# Pairing by polar optical phonons: limits and scaling of the Gurevich–Larkin–Firsov model

In a degenerately doped polar crystal, both the carriers and the lattice screen the Coulomb force. The lattice responds with a delay, and this delay can pair electrons even though their static interaction is repulsive.

## Premises

The carriers, of density $n$ and mass $m$, fill one isotropic, parabolic, spin-degenerate band. Then $k_F=(3\pi^2n)^{1/3}$, $E_F=\hbar^2k_F^2/2m$, and the density of states per spin is $N_0=mk_F/2\pi^2\hbar^2$. The symbol $e^2$ stands for $q_e^2/4\pi\varepsilon_{\rm vac}$ in SI units; $\varepsilon_0$ and $\varepsilon_\infty$ are the static and high-frequency relative dielectric constants.

The lattice has one undamped, dispersionless polar mode with longitudinal and transverse frequencies $\omega_{LO}$ and $\omega_{TO}$. At imaginary frequency $i\nu$, with the Lyddane–Sachs–Teller relation,

$$\varepsilon(i\nu)=\varepsilon_\infty\frac{\omega_{LO}^2+\nu^2}{\omega_{TO}^2+\nu^2},\qquad r\equiv\frac{\varepsilon_\infty}{\varepsilon_0}=\frac{\omega_{TO}^2}{\omega_{LO}^2}<1 .$$

We require $\hbar\omega_{LO}<E_F$ and let the carriers screen statically, in Thomas–Fermi form:

$$V(q,i\nu)=\frac{4\pi e^2}{\varepsilon(i\nu)q^2+\varepsilon_\infty\kappa^2},\qquad \kappa^2=\frac{8\pi e^2N_0}{\varepsilon_\infty}.$$

Pairing is s-wave and is cut off at $E_F$. Self-energy and vertex corrections are omitted.

## Dimensional analysis

The five quantities $\hbar$, $m$, $e^2/\varepsilon_\infty$, $n$ and $\omega_{LO}$ involve three dimensions, so they form two pure numbers in addition to $r$. With the effective Bohr radius $a_B=\varepsilon_\infty\hbar^2/me^2$, choose

$$A=\frac{1}{\pi k_Fa_B}=\left(\frac{n_1}{n}\right)^{1/3},\qquad B=\frac{\hbar^2}{2\pi^2ma_B^2\,\hbar\omega_{LO}},$$

where $n_1=1/(3\pi^5a_B^3)$. Doping sets $A$, while the host sets $r$ and $B$. The transition temperature must have the form $k_BT_c=\hbar\omega_{LO}f(A,r,B)$.

Since $E_F/\hbar\omega_{LO}=B/A^2$, the model's range is $A<\sqrt B$, or

$$n>n_L=n_1B^{-3/2}.$$

The two density scales obey $n_1\propto(m/\varepsilon_\infty)^3$ and $n_L\propto(m\omega_{LO})^{3/2}$.

## The coupling constants

For scattering on the Fermi sphere, $x=q^2/4k_F^2$ is uniformly distributed between 0 and 1. The average of $N_0V$ at a given $\varepsilon$ is

$$\mu(\varepsilon)=\frac12\int_0^1\frac{a^2\,dx}{x+a^2}=\frac{a^2}{2}\ln\left(1+\frac1{a^2}\right),\qquad a^2=\frac{me^2}{\pi\hbar^2\varepsilon k_F}.$$

The integrand increases with $a^2$ and lies between 0 and 1. Write $\mu_\infty=\mu(\varepsilon_\infty)$, for which $a^2=A$, and $\mu_0=\mu(\varepsilon_0)$, for which $a^2=rA$. The phonon attraction is their difference:

$$\lambda=\mu_\infty-\mu_0,\qquad 0<\lambda<\mu_\infty<\tfrac12 .$$

The net static interaction, $\mu_\infty-\lambda=\mu_0$, is therefore repulsive at every density.

Inserting $\varepsilon(i\nu)$ separates the instantaneous repulsion from the delayed attraction:

$$N_0V=\frac{A}{2(x+A)}-w(x)\frac{\Omega^2}{\Omega^2+\nu^2},$$

$$w=\frac{A(1-r)x}{2(x+A)(x+rA)},\qquad \Omega^2=\omega_{LO}^2\frac{x+rA}{x+A}.$$

The weight $w$ integrates to $\lambda$, and the screened phonon frequency $\Omega$ lies between $\omega_{TO}$ and $\omega_{LO}$. Define a mean frequency by $\ln\omega=\lambda^{-1}\int_0^1w\ln\Omega\,dx$. Substituting $y=\Omega^2/\omega_{LO}^2$ gives

$$\ln\frac{\omega}{\omega_{LO}}=\frac{A}{4\lambda}\Big[(1-r)\,\mathrm{Li}_2(1-y)-\frac r2\ln^2y\Big]_{y=r}^{y=(1+rA)/(1+A)},$$

where $\mathrm{Li}_2$ is the dilogarithm.

## The pairing criterion

As a further premise, replace the interaction by a step: $\mu_\infty-\lambda$ when both electron frequencies are below $\omega$, and $\mu_\infty$ otherwise. The gap then takes a value $\Delta_1$ below $\omega$ and $\Delta_2$ above it.

The linearized gap equation weights each Matsubara frequency $\nu_j=(2j+1)\pi k_BT/\hbar$ by $1/|2j+1|$. For $k_BT\ll\hbar\omega$ the weights in the two ranges sum to

$$X=\ln\frac{2e^{\gamma}\hbar\omega}{\pi k_BT},\qquad L=\ln\frac{E_F}{\hbar\omega},$$

where $e^\gamma$ is the exponential of Euler's constant. Thus

$$\Delta_1=(\lambda-\mu_\infty)X\Delta_1-\mu_\infty L\Delta_2,\qquad \Delta_2=-\mu_\infty X\Delta_1-\mu_\infty L\Delta_2 .$$

The second equation gives $\Delta_2=-\mu^*X\Delta_1$, with $\mu^*=\mu_\infty/(1+\mu_\infty L)$. Because the gap changes sign, the repulsion from the upper range reinforces $\Delta_1$. The first equation becomes $gX=1$ with $g=\lambda-\mu^*$, so

$$k_BT_c=\frac{2e^\gamma}{\pi}\hbar\omega\exp(-1/g).$$

Pairing requires $g>0$:

$$\lambda>\frac{\mu_\infty}{1+\mu_\infty\ln(E_F/\hbar\omega)}\quad\Longleftrightarrow\quad L>L_c=\frac1\lambda-\frac1{\mu_\infty}=\frac{\mu_0}{\mu_\infty\lambda}.$$

## Limits and crossovers

### Density

Expanding the logarithm in $\mu$ gives

$$\mu\simeq\frac{a^2}{2}\left(\ln\frac1{a^2}+a^2\right)\quad(a^2\ll1),\qquad \mu\simeq\frac12-\frac1{4a^2}+\frac1{6a^4}\quad(a^2\gg1).$$

Applying these at $a^2=A$ and $a^2=rA$ yields three regimes for small $r$.

| Regime | Attraction $\lambda$, with leading correction |
|---|---|
| $A\ll1$ | $\frac A2\left[(1-r)\ln\frac1A+r\ln r\right]+\frac12(1-r^2)A^2$ |
| $1\ll A\ll1/r$ | $\frac12-\frac1{4A}-\frac{rA}{2}\ln\frac1{rA}$ |
| $A\gg1/r$ | $\frac{1-r}{4rA}\left[1-\frac{2(1+r)}{3rA}\right]$ |

The crossovers lie at $n=n_1$ and $n=r^3n_1$. At high density $\lambda$ falls as $n^{-1/3}\ln n$. In the middle regime it approaches its ceiling of $1/2$. At low density it vanishes as $n^{1/3}$, because carrier screening dominates the denominator of $V$ at all frequencies. The condition $A<\sqrt B$ admits the middle regime if $B\gg1$ and the last if $B\gg1/r^2$.

As $A\to0$,

$$L_c\simeq\frac{2r}{(1-r)A\ln(1/A)}.$$

Meanwhile $\omega>\omega_{TO}$ implies $L<\ln[B/(A^2\sqrt r)]$. The threshold outgrows this logarithm, so for $r>0$ pairing ends at sufficiently high density.

### Polarity

In a strongly polar host, $r\to0$ at fixed $A$, the static repulsion vanishes as $\mu_0\simeq(rA/2)\ln(1/rA)$. Then

$$L_c\simeq\frac{\mu_0}{\mu_\infty^2}\left(1+\frac{\mu_0}{\mu_\infty}\right)\to0,$$

and any positive $L$ suffices in the limit.

In a weakly polar host, expansion in $\delta=1-r\ll1$ gives

$$\lambda\simeq\delta\left[\mu_\infty-\frac{A}{2(1+A)}\right]+\frac{\delta^2A}{4(1+A)^2}.$$

Now $L_c$ diverges as $1/\delta$, so the required ratio $E_F/\hbar\omega$ grows exponentially with $1/\delta$.

### Retardation

The parameter $B$ enters $g$ through $L$. Rearranging,

$$g=\frac{\mu_\infty^2L}{1+\mu_\infty L}-\mu_0 .$$

The crossover lies at $\mu_\infty L=1$, and the limits on either side are

$$g\simeq-\mu_0+\mu_\infty^2L(1-\mu_\infty L)\quad(\mu_\infty L\ll1),$$

$$g\simeq\lambda-\frac1L+\frac1{\mu_\infty L^2}\quad(\mu_\infty L\gg1).$$

With weak retardation, a second-order gain must overcome the static repulsion. With strong retardation, $g$ approaches the full attraction $\lambda$.

At fixed $A$ and $r$, the frequency $\omega$ is proportional to $\omega_{LO}$. Holding $E_F$ fixed and using $d\mu^*/dL=-\mu^{*2}$,

$$\frac{\partial\ln T_c}{\partial\ln\omega_{LO}}=1-\left(\frac{\mu^*}{g}\right)^2 .$$

A stiffer phonon therefore lowers $T_c$ when $0<g<\mu^*$.

## Numbers for a SrTiO₃ model

Take $\hbar\omega_{LO}$ = 100 meV and an assumed band mass of 2 electron masses. The compiled values are $\varepsilon_0$ = 310 (room temperature; Hong 2013), $\varepsilon_\infty$ = 5.2 (Pishtshev 2010) and a lattice constant of 3.905 Å (room temperature; Zhang 2017). We hold them fixed at all temperatures and densities. The results belong to this single-band, single-mode model.

These inputs give $a_B$ = 1.38 Å, $r$ = 0.0168 and $B$ = 1.02. The model's range begins at $n_L$ = 4.06 × 10²⁰ cm⁻³. Since $B$ is close to 1, this nearly coincides with the crossover $n_1$ = 4.18 × 10²⁰ cm⁻³. The plateau in $\lambda$ and the second crossover, at 1.97 × 10¹⁵ cm⁻³, lie outside the range.

| $n$ (cm⁻³) | $A$ | $E_F$ (meV) | $\hbar\omega$ (meV) | $\mu_0$ | $\lambda$ | $\mu^*$ | $T_c$ (K) |
|---|---|---|---|---|---|---|---|
| 5 × 10²⁰ | 0.942 | 115 | 52.0 | 0.0329 | 0.308 | 0.268 | 7.2 × 10⁻⁹ |
| 10²¹ | 0.748 | 182 | 55.0 | 0.0275 | 0.290 | 0.230 | 4.1 × 10⁻⁵ |
| 2 × 10²¹ | 0.594 | 289 | 57.9 | 0.0230 | 0.270 | 0.199 | 5.7 × 10⁻⁴ |
| 5 × 10²¹ | 0.437 | 533 | 61.6 | 0.0181 | 0.242 | 0.167 | 0.0014 |
| 10²² | 0.347 | 846 | 64.2 | 0.0150 | 0.220 | 0.146 | 0.0011 |

Every row has $g>0$ and $\mu_\infty L<1$, on the weak-retardation side of the crossover.

The criterion already holds at $n_L$, where phonon softening gives $L$ = 0.672 against $L_c$ = 0.319. Placing the step at $\omega_{LO}$ instead of $\omega$ would delay the onset to 6.44 × 10²⁰ cm⁻³, so the onset depends on that convention.

Further doping increases $L$ but weakens $\lambda$. The competition produces a maximum $T_c$ of 0.0014 K at $n$ = 5.4 × 10²¹ cm⁻³, or 0.32 electrons per cubic cell. There $g$ = 0.0755, and the exponent $\partial\ln T_c/\partial\ln\omega_{LO}$ is negative, at −3.7. At the same density, letting $\varepsilon_0\to\infty$ removes the static repulsion and raises the model's $T_c$ to 0.020 K.

The transition temperature $T_c$ is plotted against density for $\varepsilon_0$ = 310 and for $\varepsilon_0\to\infty$, with $\hbar\omega_{LO}$ = 100 meV, $\varepsilon_\infty$ = 5.2 and the band mass held fixed. Both curves pass through a maximum, so the decline at high density persists without the static repulsion. That repulsion lowers $T_c$ throughout, most strongly at the low-density end, where retardation is weakest.

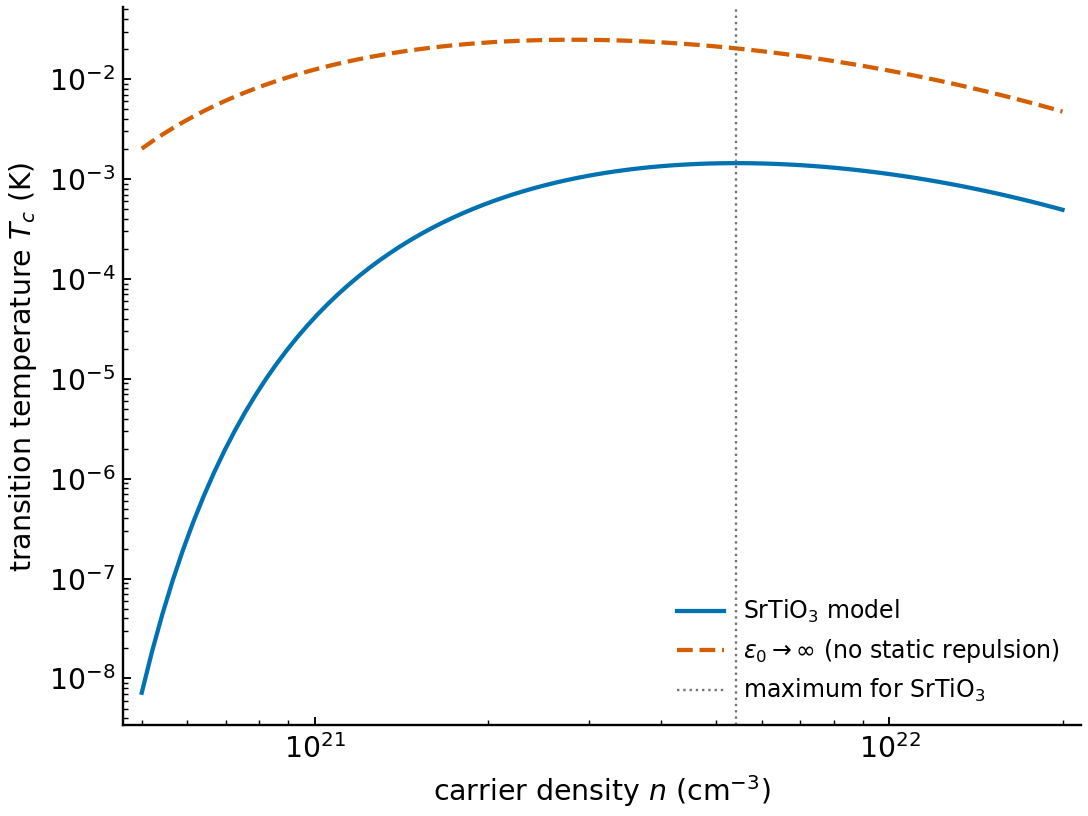

